\section*{Pippard attenuation with $\omega\tau$ kept finite}

\subsection*{1. The result and the assumption}

A longitudinal sound wave of angular frequency $\omega$ and wavenumber $q=\omega/v_s$ crosses a free-electron metal whose scatterers move with the lattice. Its intensity falls as $e^{-\alpha x}$ with
\begin{equation}
\alpha=\frac{nm}{D v_s\tau}\,\Phi(a),\qquad
\Phi(a)=\frac{a^2\arctan a}{3(a-\arctan a)}-1,\qquad a=ql .
\end{equation}
Here $n$ is the electron density, $m$ the electron mass, $D$ the mass density, $\tau$ the scattering time and $l=v_F\tau$ the mean free path. The limits are
\begin{equation}
\Phi\to\frac{4a^2}{15}\quad(a\ll1),\qquad
\Phi\to\frac{\pi a}{6}\quad(a\gg1).
\end{equation}
The first law divided by the second is $8a/(5\pi)$. For $ql\ll1$ the electrons therefore damp the wave less than the clean law, continued to the same $q$, would give. This is the Pippard ineffectiveness condition.

The assumption examined here is $\omega\tau\to0$. With $s=v_s/v_F$,
\begin{equation}
w\equiv\omega\tau=s\,a .
\end{equation}
A longer mean free path raises $a$ and $w$ together, so a pure metal is the place to test the assumption.

\subsection*{2. Premises kept throughout}

\begin{itemize}
\item Degenerate free electrons, one scattering time, isotropic scattering in the frame of the lattice.
\item Local neutrality: the electron current cancels the ion current, so the mean electron velocity equals the lattice velocity $u$.
\item Linear response, $\alpha\ll q$, no magnetic field.
\end{itemize}
Fields vary as $e^{i(qx-\omega t)}$, and physical fields are real parts. The direction cosine between electron velocity and $x$ is $\mu$, and $\langle\cdot\rangle=\frac12\int_{-1}^{1}d\mu$. The arctangent is on its principal branch.

\subsection*{3. Kinetic equation}

Write the distribution as $f=f_0+(-\partial f_0/\partial E)\,\psi(\mu)$, with $E$ the electron energy. Let $F$ be the force of the self-consistent field on one electron. Collisions relax $\psi$ towards $\bar\psi+mv_Fu\mu$, where $\bar\psi=\langle\psi\rangle$. The first term conserves particle number, and the second says that the scatterers move with the lattice. The linearised Boltzmann equation is
\begin{equation}
(\zeta+ia\mu)\,\psi=X\mu+\bar\psi,\qquad
\zeta=1-iw,\qquad X=Fl+mv_Fu .
\end{equation}
The time derivative contributes the term $-iw$ in $\zeta$.

Averaging over $\mu$ gives the continuity equation $w\bar\psi=a\langle\mu\psi\rangle$. The mean electron velocity is $3\langle\mu\psi\rangle/(mv_F)$, and neutrality sets it equal to $u$. Hence
\begin{equation}
\langle\mu\psi\rangle=\frac{mv_Fu}{3},\qquad
\bar\psi=\frac{a}{3w}\,mv_Fu .
\end{equation}
Now divide the kinetic equation by $\zeta+ia\mu$ and average. With
\begin{equation}
g=\left\langle\frac{1}{\zeta+ia\mu}\right\rangle=\frac1a\arctan\frac a\zeta,
\qquad
\left\langle\frac{\mu}{\zeta+ia\mu}\right\rangle=\frac{1-\zeta g}{ia},
\end{equation}
the result is
\begin{equation}
X=ia\,\bar\psi\,\frac{1-g}{1-\zeta g}.
\end{equation}

\subsection*{4. From force to attenuation}

The field exerts the force $-nF$ per volume on the lattice. The collision drag is proportional to the difference between the mean electron velocity and $u$, and it vanishes by neutrality. The wave therefore loses the mean power $\frac12 n\,\mathrm{Re}(Fu^*)$ per volume. Its energy density is $\frac12D|u|^2$, and this energy travels at $v_s$. Writing $F=(m/\tau)\,u\,S$,
\begin{equation}
\alpha=\frac{nm}{Dv_s\tau}\,\mathrm{Re}\,S,\qquad
S=\frac{ia^2}{3w}\,\frac{1-g}{1-\zeta g}-1 .
\end{equation}

\textbf{Where the assumption enters.} The prefactor contains $1/w$, so the limit $w\to0$ needs the fraction to first order in $w$. Setting $\zeta=1$ in the fraction too early makes it equal to 1 and leaves $\mathrm{Re}\,S=-1$, a negative attenuation. The time derivative has to survive until the $1/w$ has been cancelled.

The cancellation can be done without expanding. Let $Y=1-\zeta g$ and $b=a/\zeta$. Then $1-g=(Y-iw)/\zeta$, and
\begin{equation}
S=\frac{ia^2}{3w\zeta}+\frac{a^2}{3\zeta Y}-1,\qquad
\frac{a^2}{3\zeta Y}=\frac{\zeta b^3}{3(b-\arctan b)}
=\zeta\left[\Phi(b)+1+\frac{b^2}{3}\right].
\end{equation}
The term $\zeta b^2/3=a^2/(3\zeta)$ combines with the first term of $S$ to give $ia^2/(3w)$. So
\begin{equation}
S=\frac{ia^2}{3w}-iw+\zeta\,\Phi\!\left(\frac a\zeta\right).
\end{equation}
The first term is the pressure of the compressed electron gas and the second is electron inertia. Both are imaginary and dissipate nothing. What remains is
\begin{equation}
\boxed{\;\alpha=\frac{nm}{Dv_s\tau}\,
\mathrm{Re}\!\left[(1-i\omega\tau)\,
\Phi\!\left(\frac{ql}{1-i\omega\tau}\right)\right]\;}
\end{equation}
For $\omega\tau\to0$ this is the Pippard formula.

\textbf{Check by collision heating.} Multiply the kinetic equation by $\psi^*$, average and take the real part. Neutrality makes $\psi-\bar\psi-mv_Fu\mu$ orthogonal to the distribution towards which collisions relax. With $\chi=\psi/(mv_Fu)$ this gives
\begin{equation}
\mathrm{Re}\,S=3\left\langle|\chi-\bar\chi-\mu|^2\right\rangle\ge0 .
\end{equation}
The loss is the heat made by collisions in the lattice frame.

\subsection*{5. First correction}

Let $Z(\zeta)=\zeta\Phi(a/\zeta)$. Differentiating twice gives $Z''(1)=a^2\Phi''(a)$. The term linear in $w$ is imaginary, so the first correction to the attenuation is quadratic:
\begin{equation}
\frac{\delta\alpha}{\alpha}=-(\omega\tau)^2\,C(a),\qquad
C(a)=\frac{a^2\Phi''(a)}{2\Phi(a)} .
\end{equation}

\textbf{Small $a$.} From $\Phi=4a^2/15-12a^4/175+\dots$,
\begin{equation}
C=1-\frac{9a^2}{7}+\dots
\end{equation}
In this limit $\mathrm{Re}[\zeta\Phi(a/\zeta)]\to(4a^2/15)/(1+w^2)$. The viscous stress relaxes in the time $\tau$ and lags behind the strain rate. The correction leaves the law $\alpha\propto q^2l$ in place as $a\to0$, because $w=sa$ vanishes as well.

\textbf{Large $a$.} Using $\arctan a=\pi/2-\arctan(1/a)$,
\begin{equation}
\Phi=\frac{\pi a}{6}+\frac{\pi^2}{12}-\frac43+\frac{c}{a}+\dots,\qquad
c=\frac\pi6\left(\frac{\pi^2}{4}-2\right).
\end{equation}
Insert $a/\zeta$ and multiply by $\zeta$. The leading term loses its $\zeta$, the constant term has an unchanged real part, and the next term becomes $c\,\zeta^2/a$. Therefore
\begin{equation}
\frac{\delta\alpha}{\alpha}\to-\left(\frac{\pi^2}{4}-2\right)s^2 .
\end{equation}
This step used $|a/\zeta|\gg1$, that is $a\gg1$ and $s\ll1$. It did not use $w\ll1$. In the clean limit the relative correction stops growing with $l$.

The first correction is compared with its clean limit in the figure, which shows the magnitude of $\delta\alpha/\alpha$ in units of $s^2$ against $a$, with $s\ll1$ held fixed. The correction overshoots the clean limit at intermediate $a$ and then settles towards it from above.

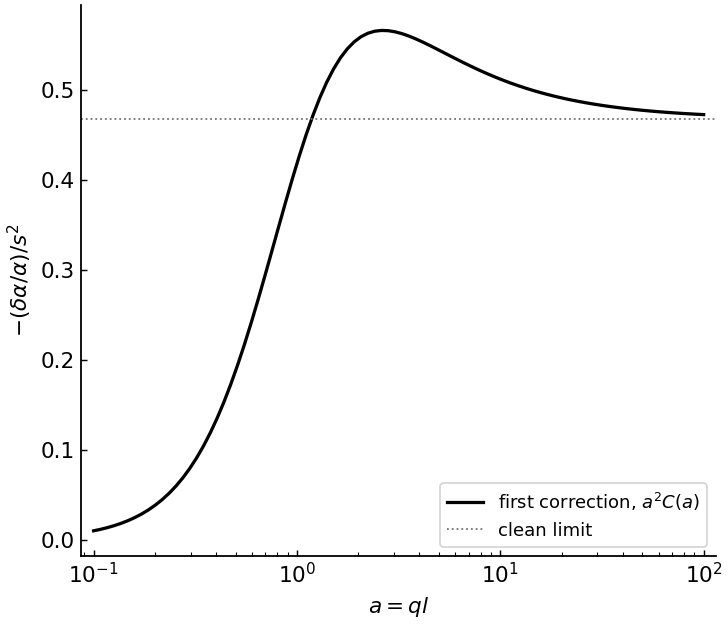

\subsection*{6. Size for MHz ultrasound in copper at 4 K}

Model inputs:
\begin{itemize}
\item Assumed electron density $n=$ 85 nm$^{-3}$, with the free-electron mass and one ion of mass 63.5 amu per electron.
\item Assumed mean free path $l=$ 0.05 mm, standing for a pure sample at 4 K.
\item Compiled $C_{11}=$ 168.3 GPa (room temperature, listed by D. N. Blaschke), assumed to hold at 4 K.
\end{itemize}
For a longitudinal wave along [100], $v_s=\sqrt{C_{11}/D}=$ 4.33 km/s. The free-electron relation $v_F=\hbar(3\pi^2n)^{1/3}/m$ gives 1.57 nm/fs. Hence $\tau=$ 31.8 ps and $1/s=$ 363.

\begin{center}
\begin{tabular}{ccccc}
$f$ (MHz) & $a=ql$ & $10^3\,\omega\tau$ & $\alpha$ (m$^{-1}$) & $\delta\alpha/\alpha$ (parts per million)\\
\hline
2 & 0.145 & 0.399 & 0.350 & −0.155\\
10 & 0.725 & 2.00 & 7.85 & −2.33\\
50 & 3.62 & 9.98 & 91.3 & −4.23\\
\end{tabular}
\end{center}

The column $\alpha$ is the Pippard value, and the last column is the correction to it. At all three frequencies the correction is negative and smaller in magnitude than $s^2$, which is 7.57 parts per million. The clean-limit value of the correction is −3.54 parts per million.

The table runs from $a<1$ to $a>1$. The wave leaves the ineffective regime within this band while $\omega\tau$ does not exceed 0.00998. In this model the condition that matters for the damping is the one on $ql$.

\subsection*{7. Consequence for the electron--phonon rate}

Carry the response over to thermal longitudinal phonons with $\hbar\omega\ll E_F$, $q\ll k_F$ and linear dispersion. Each mode exchanges energy with the electrons at the rate $v_s\alpha(q)$. The power per volume from electrons at $T_e$ to phonons at $T$ is $J(T_e)-J(T)$, with
\begin{equation}
J(T)=\int_0^\infty\frac{q^2dq}{2\pi^2}\,
\frac{\hbar v_sq\;v_s\alpha(q)}{e^{\hbar v_sq/k_BT}-1}.
\end{equation}
The infinite upper limit presumes $T\ll\Theta_D$. With the compiled $\Theta_D=$ 343 K (listed by Wikipedia), $\Theta_D/T=$ 85.8.

For a small temperature difference and phonons held at $T$, the electron temperature relaxes at the rate $\Gamma=J'(T)/C_e$, where the electronic heat capacity obeys $C_e\propto T$. Let $q_T=k_BT/(\hbar v_s)$.
\begin{itemize}
\item Clean, $q_Tl\gg1$: $\alpha\propto q$, so $J\propto T^5$ and $\Gamma\propto T^3$.
\item Ineffective, $q_Tl\ll1$: $\alpha\propto q^2l$, so $J\propto T^6l$ and $\Gamma\propto T^4l$.
\end{itemize}
The ratio of the two laws at equal $T$ is
\begin{equation}
\frac{\Gamma_{\rm ineff}}{\Gamma_{\rm clean}}
=\frac{48\,\zeta_R(6)}{5\pi\,\zeta_R(5)}\;q_Tl ,
\end{equation}
with $\zeta_R$ the Riemann zeta function.

In the ineffective regime the correction $-(\omega\tau)^2=-(sql)^2$ adds a term proportional to $T^6l^3$, which vanishes faster than $T^4l$ as $T\to0$.

The copper model at 4 K is in the clean regime, since $1/q_T=$ 8.27 nm is far below $l$. A phonon with $\hbar\omega=k_BT$ has $\omega\tau=$ 16.6, so here the assumption $\omega\tau\ll1$ fails. The $T^3$ law survives in the model because the leading clean term $\zeta\cdot\pi(a/\zeta)/6=\pi a/6$ contains no $\omega\tau$.